\section*{Cap nucleus in a conical pit: a two-coordinate model}

I take a model system: a metal nucleus condensing from its vapour in a conical pit of an oxide film. The pit has a sharp apex and half-angle $\alpha$ between axis and wall, with $0<\alpha\le\pi/2$; $\alpha=\pi/2$ is the flat film. The contact angle $\theta$, $0<\theta<\pi$, is measured through the nucleus. My premises are a rigid wall, an isotropic metal--vapour surface energy $\gamma$, no line tension, and a constant bulk free-energy gain $\Delta g>0$ per volume of nucleus.

\subsection*{The model}

I keep two shape coordinates, the radius $R$ of the contact circle and the height $h$ of the spherical cap above it. Curvature and contact angle then both follow from the energy. The cap has area $\pi(R^2+h^2)$ and volume $\pi h(3R^2+h^2)/6$. The cone below it has wall area $\pi R^2/\sin\alpha$ and volume $\pi R^3\cot\alpha/3$. By Young's equation, covering the wall costs $-\gamma\cos\theta$ per area, so relative to the empty pit
\begin{equation}
G=\pi\gamma\left[\left(1-\frac{\cos\theta}{\sin\alpha}\right)R^2+h^2\right]
-\pi\Delta g\left[\frac{h(3R^2+h^2)}{6}+\frac{R^3\cot\alpha}{3}\right].
\end{equation}
With the length $r^*=2\gamma/\Delta g$, $x=R/r^*$, $y=h/r^*$ and $G=\pi\gamma r^{*2}g$,
\begin{equation}
g=\left(1-\frac{\cos\theta}{\sin\alpha}\right)x^2+y^2-x^2y-\frac{y^3}{3}-\frac{2}{3}x^3\cot\alpha .
\end{equation}

\subsection*{One case in closed form}

I assume $\alpha=30^\circ$ and $\theta=120^\circ$. Then
\begin{equation}
g=2x^2+y^2-x^2y-\frac{y^3}{3}-\frac{2}{\sqrt3}x^3 .
\end{equation}
For $x>0$ the two stationarity conditions are
\begin{equation}
2-y=\sqrt3\,x,\qquad x^2+y^2=2y .
\end{equation}
Eliminating $x$ gives $(2-y)(2y-1)=0$. The root $y=2$ has $x=0$ and drops out, which leaves $x=\sqrt3/2$, $y=1/2$ and $g=7/12$. The second derivatives there form the matrix
\begin{equation}
\begin{pmatrix}-3&-\sqrt3\\-\sqrt3&1\end{pmatrix},
\end{equation}
with eigenvalues $-1\pm\sqrt7$. One is negative and one positive, so this is a saddle: the critical nucleus.

A free sphere has its maximum at radius $r^*$, with $W^*_{\rm hom}=4\pi\gamma r^{*2}/3$, or $4/3$ in units of $g$. The pit therefore multiplies the barrier by $7/16$.

For energies I assume $\gamma=5$ eV/nm$^2$ and $\Delta g=10$ eV/nm$^3$, so $r^*=1.00$ nm.

\begin{center}
\begin{tabular}{lcc}
Site & $W^*/W^*_{\rm hom}$ & $W^*$ (eV)\\ \hline
free sphere & 1 & 20.9\\
flat film & 0.844 & 17.7\\
conical pit & 0.438 & 9.16
\end{tabular}
\end{center}

The contact circle lies 1.50 nm above the apex, within my assumed pit depth of 5 nm.

\subsection*{Comparison with the general statement}

Now I leave the angles free. The condition $\partial g/\partial y=0$ gives $(R^2+h^2)/(2h)=r^*$. The left side is the radius of the cap's sphere, so the critical radius is the same as for a free nucleus. Let $\varphi$ be the half-angle the cap subtends at its centre, so $x=\sin\varphi$ and $y=1-\cos\varphi$. For $x>0$, $\partial g/\partial x=0$ becomes
\begin{equation}
\cos\theta=\sin(\alpha-\varphi).
\end{equation}
A cap that does not cut the wall has $0<\varphi<\pi/2+\alpha$. In that range the one possible solution is
\begin{equation}
\varphi=\theta+\alpha-\frac{\pi}{2},
\end{equation}
and it requires $\theta+\alpha>\pi/2$. The determinant of second derivatives is $-4\sin\varphi\sin\theta/\sin\alpha<0$, so the point is a saddle for all such angles.

The surface part $S$ of $G$ scales as length squared, the volume part as length cubed. Stationarity under a change of scale gives $2S=3\Delta g\,V^*$, hence
\begin{equation}
W^*=\tfrac12\Delta g\,V^*=f\,W^*_{\rm hom},\qquad
f=\frac{2-3\cos\varphi+\cos^3\varphi+\sin^3\varphi\cot\alpha}{4}.
\end{equation}
My pit has $\varphi=60.0^\circ$, and $f$ returns $7/16$. On the flat film $\varphi=\theta$ and
\begin{equation}
f=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4},
\end{equation}
which is $27/32$ at the same contact angle.

\subsection*{Where the barrier goes}

If $\theta+\alpha\le\pi/2$, then $\cos\theta\ge\sin\alpha$. I fill the pit with a flat front, $h=0$:
\begin{equation}
G=\pi\gamma\left(1-\frac{\cos\theta}{\sin\alpha}\right)R^2-\frac{\pi}{3}\Delta g\,R^3\cot\alpha .
\end{equation}
The first term is zero or negative and the second falls with $R$, so $G$ decreases from the start and filling the pit needs no activation. If instead $\theta+\alpha>\pi/2$, the quadratic part of $g$ is positive definite, the empty pit is a local minimum, and a barrier remains.

The barrier factor $f$ falls as the contact angle decreases, and in the pit with $\alpha=30^\circ$ it reaches zero at $\theta=60^\circ$, whereas on the flat film it stays positive for every $\theta>0$. The curves show $f$ against $\theta$ at fixed half-angle, for this pit, a wider one with $\alpha=60^\circ$ and the flat film, with $f=0$ drawn wherever $\theta+\alpha\le\pi/2$.

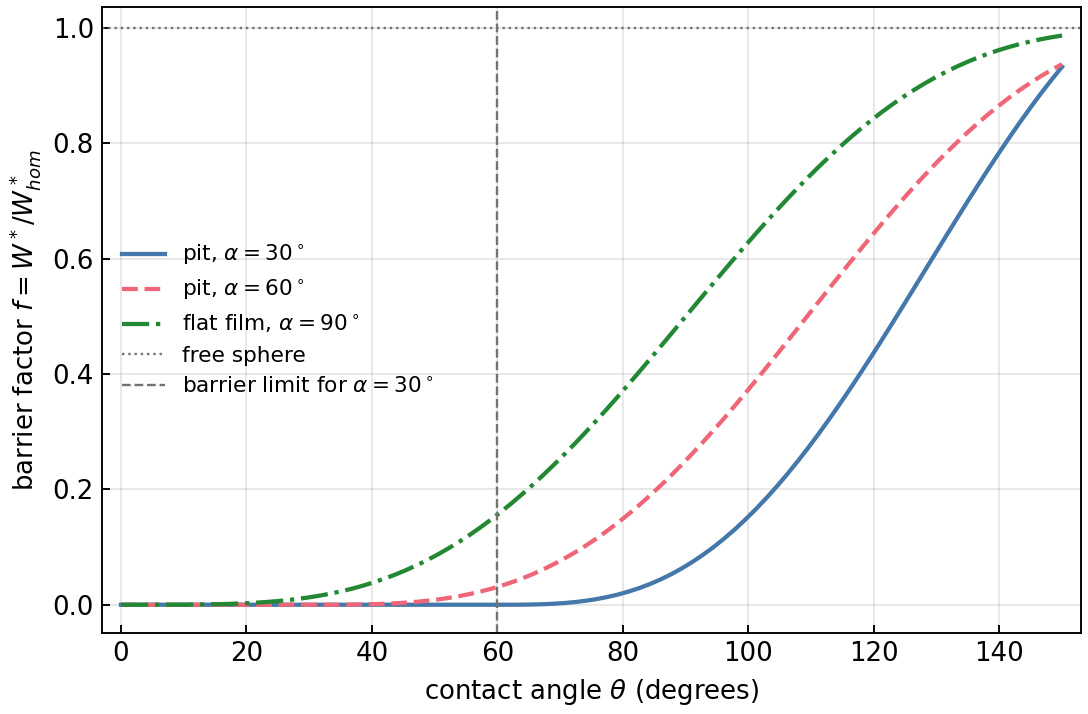

The limiting case in my pit is $\theta=60^\circ$. The quadratic term cancels, and at the $R$ of the earlier critical nucleus the flat front already has $G=-11.8$ eV.